# The scale anomaly at a flux tube: limits and scaling

**Student:** A flux line supplies no length, and $\hbar$ and a mass $m$ cannot be combined into an energy. How can there be a bound state?

**Lecturer:** Start from the premises. A spinless, nonrelativistic particle of charge $q$ moves in a plane pierced by a flux $\phi$, in units of $2\pi\hbar/q$. In the channel $R(r)e^{il\theta}$, with radial measure $r\,dr$,

$$H=H_0+V(r),\qquad H_0=\frac{\hbar^2}{2m}\left(-\partial_r^2-\frac1r\partial_r+\frac{\nu^2}{r^2}\right),\qquad \nu=|l-\phi| .$$

Take one channel with $0<\nu<1$, and $V=0$ for now. Near the origin $R\simeq Ar^{-\nu}+Br^{\nu}$, and both terms are square integrable. Each self-adjoint extension fixes a real ratio $B/A$, possibly infinite. Write a negative ratio as $B/A=-a^{-2\nu}$. There is your length. Dimensional analysis then makes the energy $\hbar^2/2ma^2$ times a function of $\nu$.

**Student:** Which function?

**Lecturer:** The decaying solution at $E_0=-\hbar^2\kappa^2/2m$ is the modified Bessel function $R=NK_\nu(\kappa r)$, with

$$A=\tfrac N2\,\Gamma(\nu)(\kappa/2)^{-\nu},\qquad B=\tfrac N2\,\Gamma(-\nu)(\kappa/2)^{\nu}.$$

Their ratio is negative, so each negative extension has one bound state and the others have none:

$$\kappa a=2\left[\frac{\Gamma(1+\nu)}{\Gamma(1-\nu)}\right]^{1/2\nu}.\tag{1}$$

## The anomaly

**Student:** That contradicts scale invariance. The dilation charge is

$$D=tH-\tfrac14(\mathbf r\cdot\mathbf p+\mathbf p\cdot\mathbf r)=tH+\tfrac{i\hbar}{2}S,\qquad S=1+r\partial_r .$$

From $[H_0,S]=2H_0$ and $[V,S]=-rV'$ I get

$$\frac{dD}{dt}=H-\tfrac12[H,S]=\left(1+\tfrac12 r\partial_r\right)V.\tag{2}$$

This vanishes for $V=0$, for $1/r^2$, and formally for a two-dimensional delta function. Yet in a bound state $\langle D\rangle=tE_0+\text{constant}$.

**Lecturer:** Using the commutator in an expectation value moves $H_0$ across the inner product onto $SR$. But $S$ multiplies $A$ by $1-\nu$ and $B$ by $1+\nu$, so $SR$ lies outside the domain of $H_0$. Leave $H_0$ where the Schrödinger equation puts it. For real, normalised $R$, the anomaly is

$$\mathcal A\equiv\frac{d\langle D\rangle}{dt}=E_0-\tfrac12\big(\langle H_0R|SR\rangle-\langle R|SH_0R\rangle\big).$$

Insert $SH_0=H_0S-2H_0$, an identity between differential expressions, and integrate by parts. A boundary term survives:

$$\mathcal A=\frac{\hbar^2}{4m}\lim_{r\to0}r\left[R\,(SR)'-R'\,SR\right]=\frac{\hbar^2\nu^2}{m}AB.\tag{3}$$

Normalisation gives $N^2=2\kappa^2\sin(\pi\nu)/\pi\nu$. With $\Gamma(\nu)\Gamma(-\nu)=-\pi/(\nu\sin\pi\nu)$ we find $AB=-\kappa^2/2\nu^2$, hence $\mathcal A=E_0$.

## Limits in the length and the flux

**Student:** Then where does the symmetry come back?

**Lecturer:** At the two ends of the range of $a$, with $E_0\propto a^{-2}$ in between. As $a\to\infty$ the level reaches threshold and the boundary condition becomes $B=0$. As $a\to0$ the level sinks to $-\infty$ and the condition becomes $A=0$. The operator $S$ preserves both conditions, and both make the boundary term vanish.

**Student:** Surely switching off the flux also removes the anomaly.

**Lecturer:** Not at fixed $a$ in the channel $l=0$, where $\phi\to0$ means $\nu\to0$. Let $\gamma$ be Euler's constant and $\zeta$ the Riemann zeta function. The logarithm of the ratio in (1) is $-2\gamma\nu-\tfrac23\zeta(3)\nu^3+O(\nu^5)$, so

$$\kappa a=2e^{-\gamma}\left[1-\tfrac13\zeta(3)\nu^2+O(\nu^4)\right].$$

The boundary condition tends to $R\propto\ln(r/a)$, which defines the two-dimensional delta interaction.

At the other end put $\eta=1-\nu$. The ratio is $\eta[1+(2\gamma-1)\eta+O(\eta^2)]$, which gives

$$\kappa a=2\sqrt\eta\left[1+\tfrac12\eta\,(\ln\eta+2\gamma-1)+O(\eta^2\ln^2\eta)\right].$$

There the anomaly vanishes linearly in $\eta$. The two leading forms cross at $\nu=1-e^{-2\gamma}$, which is 0.685.

## A regularised core

**Student:** I distrust a result that comes from a single singular point. Give the core a size.

**Lecturer:** Impose $A=0$ at the origin and add an attractive ring of radius $b$, understood as the limit of a thin smooth well:

$$V=-\frac{\hbar^2\lambda}{2mb}\,\delta(r-b),\qquad R'(b^+)-R'(b^-)=-\frac{\lambda}{b}R(b).$$

At energy $E_b=-\hbar^2\kappa_b^2/2m$ the solution is $R=I_\nu(\kappa_br_<)K_\nu(\kappa_br_>)$, where $r_<$ and $r_>$ are the smaller and larger of $r$ and $b$. The Bessel Wronskian turns the jump condition into

$$\lambda P(x)=1,\qquad P=I_\nu K_\nu,\qquad x=\kappa_bb.\tag{4}$$

Lommel's integrals give $\mathcal N=\int R^2r\,dr=-bP'(x)/2\kappa_b$. Since this is positive, $P$ falls monotonically from $1/2\nu$ to zero, and there is one bound state for $\lambda>2\nu$.

Now the boundary term vanishes and your equation (2) applies. Integrating by parts,

$$\mathcal A=-\frac1{\mathcal N}\int VRR'\,r^2dr=\frac{\hbar^2\lambda b}{2m\mathcal N}\,R(b)\,\overline{R'} .$$

The mean $\overline{R'}$ of the two one-sided slopes enters because $VR\propto R''$ inside a thin well, so the integrand is proportional to the derivative of $R'^2$. With $R(b)=P$ and $\overline{R'}=\kappa_bP'/2$,

$$\mathcal A=-\frac{\hbar^2\kappa_b^2}{2m}=E_b .$$

**Student:** So the anomaly is independent of the cutoff?

**Lecturer:** The equality holds at every $b$. The value stays fixed if you tune $\lambda=1/P(\kappa b)$ at fixed $\kappa$. Suppose instead that you fix $a$, by matching the zero-energy solution $r^{-\nu}-a^{-2\nu}r^\nu$ to the interior solution $r^\nu$. Then

$$\lambda=\frac{2\nu}{1-\epsilon^{2\nu}},\qquad \epsilon=\frac ba<1.\tag{5}$$

For small $x$ the Bessel series give

$$2\nu P=1+\frac{x^2}{2(1-\nu^2)}-\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\left(\frac x2\right)^{2\nu}\left[1+\frac{x^2}{2(1+\nu)}\right]+O(x^4).$$

Set this equal to $1-\epsilon^{2\nu}$. The lowest order reproduces (1), and one iteration at fixed $\nu$ yields

$$\frac{E_b}{E_0}=1+C\left[\epsilon^{2-2\nu}-(1-\nu)\epsilon^2\right]+O(\epsilon^{4-4\nu}),\qquad C=\frac{(\kappa a)^2}{2\nu(1-\nu^2)}.\tag{6}$$

The anomaly therefore converges as the ring shrinks, although the potential energy $\langle V\rangle=-2E_bP/(xP')\simeq E_0\,\epsilon^{-2\nu}/\nu$ diverges.

## Crossovers

**Student:** Your $C$ blows up as $\nu\to0$, and your leading exponent vanishes as $\nu\to1$.

**Lecturer:** Each marks a crossover. Put $L=\ln(a/b)$ and take it large. For $2\nu L\gg1$, equation (5) gives $\lambda\simeq2\nu(1+\epsilon^{2\nu})$, a power law. For $2\nu L\ll1$ it gives $\lambda\simeq1/L+\nu$, a logarithmic running. In that regime the two terms in the bracket of (6) nearly cancel, leaving the finite correction $(\kappa a)^2\epsilon^2(L+\tfrac12)$. The crossover lies at $L\approx1/2\nu$.

As $\nu\to1$, $C\to1$ and the leading correction becomes $e^{-2\eta L}$. Convergence to $E_0$ then sets in beyond $L\approx1/2\eta$, at a radius exponentially small in $1/\eta$.

**Student:** And if the ring is not small compared with $a$?

**Lecturer:** As $\epsilon\to1$, both $\lambda$ and $x$ grow without bound. Inserting $P\simeq[1-(4\nu^2-1)/8x^2]/2x$ into (4) gives

$$\mathcal A=E_b=-\frac{\hbar^2}{2mb^2}\left[\frac{\lambda^2}{4}+\frac14-\nu^2+O(\lambda^{-2})\right].$$

The flux has dropped out of the leading term. The crossover between the small and large rings is $x\approx1$, where the decay length equals the radius.

## Numbers

**Student:** How large is all this?

**Lecturer:** Take a model two-dimensional semiconductor channel with an assumed effective mass of 0.2 electron masses, an assumed $a$ of 20 nm and an assumed $b$ of 1 nm. The model's energy scale $\hbar^2/2ma^2$ is 0.476 meV. In the last column, $b_*$ is the radius at which the leading correction $C\epsilon^{2-2\nu}$ equals 0.01.

| $\nu$ | $\kappa a$ | $E_0$ (meV) | $E_b/E_0$ from (4) and (5) | $E_b/E_0$ from (6) | $b_*$ (nm) |
|---|---|---|---|---|---|
| 0.1 | 1.12 | −0.596 | 1.015 | 1.015 | 0.56 |
| 0.3 | 1.08 | −0.557 | 1.030 | 1.029 | 0.43 |
| 0.5 | 1 | −0.476 | 1.071 | 1.065 | 0.15 |
| 0.9 | 0.560 | −0.149 | 2.103 | 1.503 | 3.1 × 10⁻⁹ |

**Student:** In the last row your expansion falls short of the root.

**Lecturer:** There $2\eta L$ is 0.599, below one, so the ring has not shrunk past the crossover.

Shrinking the ring at fixed $a$ takes $E_b$ to $E_0$, and the figure follows the remainder $E_b/E_0-1$ against $b$ for $a$ equal to 20 nm, from the root of (4) and (5) and from the expansion (6). For $\nu$ equal to 0.1 and 0.5 the two merge at small $b$ and fall roughly as $\epsilon^{2-2\nu}$. For $\nu$ equal to 0.9 the expansion stays below the root, and the remainder falls only slowly even to the left of the crossover $2\eta L=1$, marked at 0.13 nm.

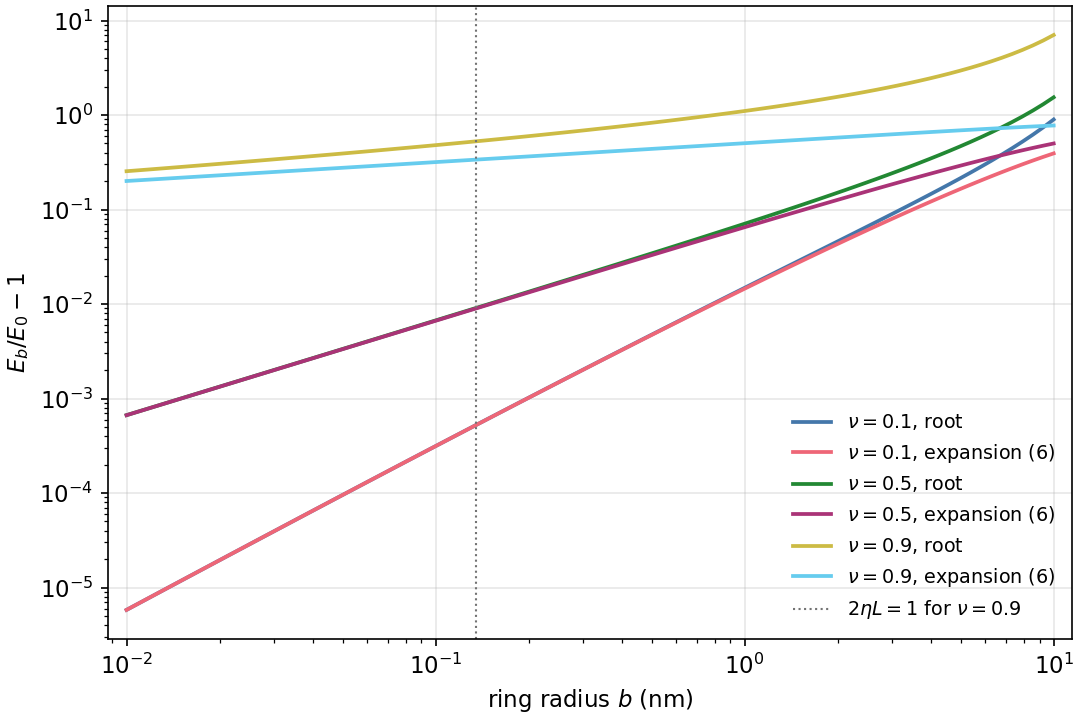

Now take $\nu$ equal to 0.3. The crossover $x=1$ lies at a radius of 11.5 nm, above our $b$. Equation (5) gives a coupling of 0.719, and the potential energy is −9.81 meV. The expectation value of (2), with the norm integrated numerically, is −0.573 meV, and the eigenvalue from (4) is −0.573 meV. As the ring shrinks at fixed $a$, both tend to the boundary term (3), −0.557 meV.